# Saturated moisture content of a liquid crystal polymer lid

In the model used here, the saturated moisture content of the polymer is the product of a solubility that falls on heating and a vapour pressure that rises. When the two energies involved are close, the product changes little. This problem works that out for a lid of low water solubility, then finds how fast water passes through the same lid.

## Problem

A flat lid of liquid crystal polymer closes a cavity. Its thickness is $L$ = 0.5 mm and its exposed area is $A$ = 1 cm². The outside air has relative humidity $\phi$ = 0.85, defined as the water vapour pressure divided by the saturation pressure at the same temperature. The temperatures of interest are $T_1$ = 303 K, $T_m$ = 328 K and $T_2$ = 358 K.

The lid is a model system. Its parameters, and those of the water vapour, are assumed:

| Assumed parameter | Symbol | Value |
|---|---|---|
| Saturation pressure at $T_1$ | $p_\text{sat}(T_1)$ | 4000 Pa |
| Molar enthalpy of vaporisation | $H_v$ | 42 kJ/mol |
| Henry solubility at $T_1$ | $S(T_1)$ | 0.005 mol/(m³ Pa) |
| Solubility energy | $H_s$ | 40 kJ/mol |
| Diffusivity at $T_1$ | $D(T_1)$ | 2 × 10⁻¹³ m²/s |
| Activation energy of diffusion | $E_D$ | 45 kJ/mol |
| Density of the dry polymer | $\rho$ | 1400 kg/m³ |

A water molecule has a mass of 18 amu. A getter in the cavity can bind $N$ = 5 × 10⁻⁵ mol of water, and it holds the vapour pressure at the inner face of the lid at zero until it is full.

**Find:**

1. the saturated content $C_\text{sat}$ at the three temperatures, and its ratio between $T_2$ and $T_1$;
2. how close $H_s$ must be to $H_v$ for $C_\text{sat}$ to stay within a factor $1+\delta$ between $T_1$ and $T_2$, with $\delta$ = 0.15;
3. the activation energy of the permeability;
4. the life of the getter at $T_1$ and at $T_2$, counted from the moment when steady flow through the lid is established.

## Conventions and premises

- $C$ is the amount of dissolved water per volume of polymer, in mol/m³.
- Henry's law $C = S\,p$ holds up to saturation, with $S = S_0\exp(H_s/RT)$. A positive $H_s$ makes the solubility fall on heating.
- The diffusivity is $D = D_0\exp(-E_D/RT)$ and does not depend on $C$.
- $H_s$, $H_v$, $E_D$, $\rho$ and the dimensions of the lid are constant over the temperature range.
- The vapour is ideal, and the molar volume of the liquid is neglected beside that of the vapour.
- Water crosses the lid in the thickness direction, and the seal at the rim is tight.

## Solution

### Step 1: the vapour pressure

Clapeyron's equation for liquid and vapour in equilibrium is

$$\frac{dp_\text{sat}}{dT}=\frac{H_v}{T\,\Delta V}.$$

Under the premises above, the change in molar volume is $\Delta V = RT/p_\text{sat}$. Hence

$$\frac{d\ln p_\text{sat}}{dT}=\frac{H_v}{RT^2}.$$

With constant $H_v$, integration from $T_1$ to $T$ gives

$$p_\text{sat}(T)=p_\text{sat}(T_1)\exp\!\left[\frac{H_v}{R}\left(\frac1{T_1}-\frac1T\right)\right].$$

This has the form $p_\text{sat}=p_0\exp(-H_v/RT)$, where $p_0$ is a constant.

### Step 2: the saturated content

At saturation the vapour pressure is $p_\text{sat}$, so Henry's law gives

$$C_\text{sat}=S\,p_\text{sat}=S_0\,p_0\exp\!\left(\frac{H_s-H_v}{RT}\right).$$

The prefactors cancel in a ratio of two temperatures:

$$\frac{C_\text{sat}(T_2)}{C_\text{sat}(T_1)}=\exp\!\left[\frac{H_v-H_s}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

The prefactor $S_0$ scales the content by the same factor at every temperature, while $H_v-H_s$ sets the ratio of the contents at two given temperatures. A low solubility alone does not make the content constant.

At $T_1$,

$C_\text{sat}(T_1)$ = 0.005 mol/(m³ Pa) × 4000 Pa = 20 mol/m³.

For the step from $T_1$ to $T_2$, the energy difference is $H_v-H_s$ = 2 kJ/mol, and

$\frac1R\left(\frac1{T_1}-\frac1{T_2}\right)$ = 0.0610 mol/kJ.

Their product is the pure number 0.122, and its exponential is the ratio $C_\text{sat}(T_2)/C_\text{sat}(T_1)$ = 1.13.

The mass fraction of water follows from $w = C_\text{sat}M/\rho$, where $M$ is the molar mass of water. The table collects the values.

| Quantity | 303 K | 328 K | 358 K |
|---|---|---|---|
| $p_\text{sat}$ in Pa | 4000 | 1.43 × 10⁴ | 5.18 × 10⁴ |
| $S$ in mol/(m³ Pa) | 0.005 | 0.00149 | 4.36 × 10⁻⁴ |
| $C_\text{sat}$ in mol/m³ | 20 | 21.2 | 22.6 |
| $w$ in % | 0.0257 | 0.0273 | 0.0290 |

From $T_1$ to $T_2$ the saturation pressure is multiplied by 13.0 and the solubility by 0.0872. These two factors nearly cancel in the product. The water makes up less than one thousandth of the polymer mass at each of the three temperatures.

Compared with the steep rise of $p_\text{sat}$ and the steep fall of $S$, the saturated content $C_\text{sat}$ stays almost level between $T_1$ and $T_2$. Each quantity is plotted on a logarithmic scale against temperature, divided by its own value at $T_1$, with $H_v$ = 42 kJ/mol and $H_s$ = 40 kJ/mol held fixed.

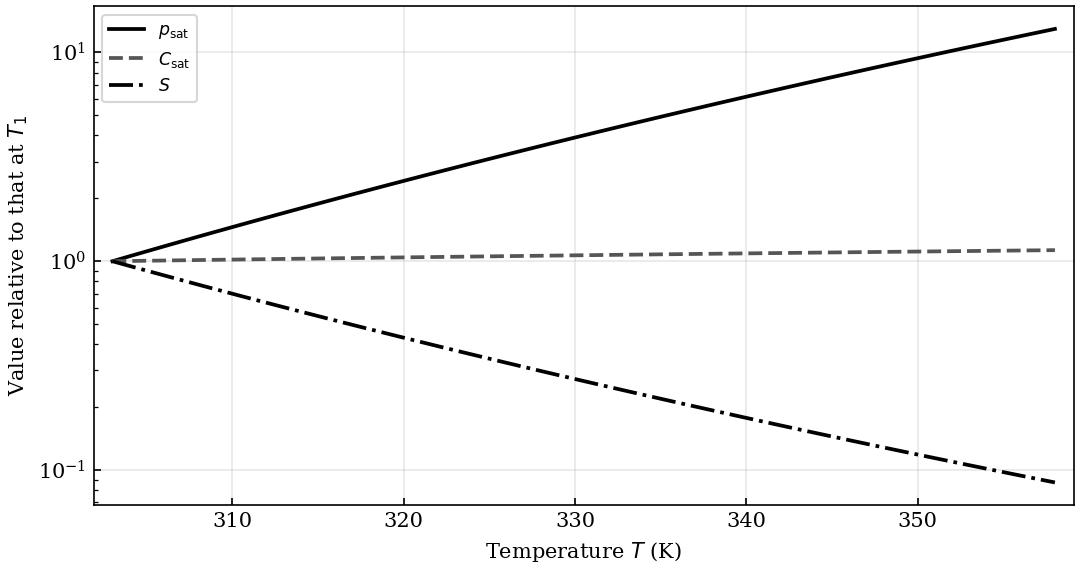

The same cancellation holds at a fixed relative humidity, since then $C=S\,\phi\,p_\text{sat}=\phi\,C_\text{sat}$. It does not hold at a fixed vapour pressure, where $C$ follows $S$ alone. If the outside pressure stays at $\phi\,p_\text{sat}(T_1)$ while the lid is heated to $T_2$, its equilibrium content at that pressure falls from 17 mol/m³ to 1.48 mol/m³.

### Step 3: how close the energies must be

Differentiating the logarithm of $C_\text{sat}$ gives the relative change per kelvin:

$$\frac{d\ln C_\text{sat}}{dT}=\frac{H_v-H_s}{RT^2}.$$

At $T_1$ this is 0.262 % per kelvin, against 5.50 % per kelvin for $p_\text{sat}$. The sign of the derivative is that of $H_v-H_s$ at every temperature, so $C_\text{sat}$ is monotonic, or constant when the energies are equal. Its largest change over the range is the one between the end points.

The requirement is therefore

$$\frac1{1+\delta}\le\frac{C_\text{sat}(T_2)}{C_\text{sat}(T_1)}\le1+\delta.$$

Taking logarithms turns it into a condition on the energies:

$$|H_v-H_s|\le\frac{R\ln(1+\delta)}{1/T_1-1/T_2}.$$

With $\delta$ = 0.15, the right-hand side is 2.29 kJ/mol. The model lid has a difference of 2 kJ/mol and meets the condition.

### Step 4: the permeability

In steady flow the flux $J$ is the same at every depth. Fick's law with constant $D$ then gives a linear concentration profile, and

$$J=\frac{D\,(C_\text{out}-C_\text{in})}{L}=\frac{D\,S\,(p_\text{out}-p_\text{in})}{L}.$$

The permeability is the factor $P=D\,S$:

$$P=D_0S_0\exp\!\left(-\frac{E_D-H_s}{RT}\right).$$

Its activation energy is $E_D-H_s$ = 5 kJ/mol. The solubility energy is subtracted because heating speeds up diffusion but lowers the amount dissolved at a given pressure. In the model lid, $P$ rises from 1.00 × 10⁻¹⁵ mol/(m s Pa) at $T_1$ to 1.36 × 10⁻¹⁵ mol/(m s Pa) at $T_2$, a factor of 1.36.

### Step 5: the flux and the life of the getter

The getter sets $p_\text{in}=0$, and the outside air sets $p_\text{out}=\phi\,p_\text{sat}(T)$. Hence

$$J=\frac{\phi\,D\,S\,p_\text{sat}}{L}=\frac{\phi\,D\,C_\text{sat}}{L}.$$

At fixed relative humidity the flux therefore has the activation energy

$$E_J=E_D+H_v-H_s,$$

which is 47 kJ/mol here. When $H_s$ equals $H_v$, this reduces to $E_D$: the content is constant, and the temperature acts on the flux through the diffusivity alone.

At $T_1$ the flux is

$J(T_1)$ = 0.85 × 2 × 10⁻¹³ m²/s × 20 mol/m³ / 5.00 × 10⁻⁴ m = 6.80 × 10⁻⁹ mol/(m² s).

At $T_2$ the diffusivity is 3.11 × 10⁻¹² m²/s, and the same formula gives $J(T_2)$ = 1.19 × 10⁻⁷ mol/(m² s).

Water enters the cavity at the rate $JA$, in mol/s. The getter is full after

$$t=\frac{N}{J\,A}.$$

| Quantity | 303 K | 358 K |
|---|---|---|
| $J\,A$ in mol/s | 6.80 × 10⁻¹³ | 1.19 × 10⁻¹¹ |
| $t$ in s | 7.35 × 10⁷ | 4.19 × 10⁶ |
| $t$ in days of 86400 s | 851 | 48.4 |

The life shortens by a factor of 17.6. Of this, the diffusivity contributes a factor of 15.6 and the saturated content a factor of 1.13.

## Results

1. The saturated content is 20, 21.2 and 22.6 mol/m³ at 303, 328 and 358 K. The ratio of the last to the first is 1.13.
2. The content stays within the required factor if $H_s$ lies within 2.29 kJ/mol of $H_v$.
3. The permeability has the activation energy $E_D-H_s$ = 5 kJ/mol.
4. The getter lasts 851 days at 303 K and 48.4 days at 358 K, at the same relative humidity.

These numbers belong to the model lid with its assumed parameters. The formulas hold under the premises listed before the solution.

## Which energy belongs to which condition

| Quantity | Held fixed | Energy $E$ in $\exp(-E/RT)$ |
|---|---|---|
| Equilibrium content | vapour pressure | $-H_s$ |
| Equilibrium content | relative humidity | $H_v-H_s$ |
| Steady flux into a dry cavity | vapour pressure | $E_D-H_s$ |
| Steady flux into a dry cavity | relative humidity | $E_D+H_v-H_s$ |

Each change from fixed vapour pressure to fixed relative humidity adds $H_v$, because the driving pressure then carries the factor $\exp(-H_v/RT)$.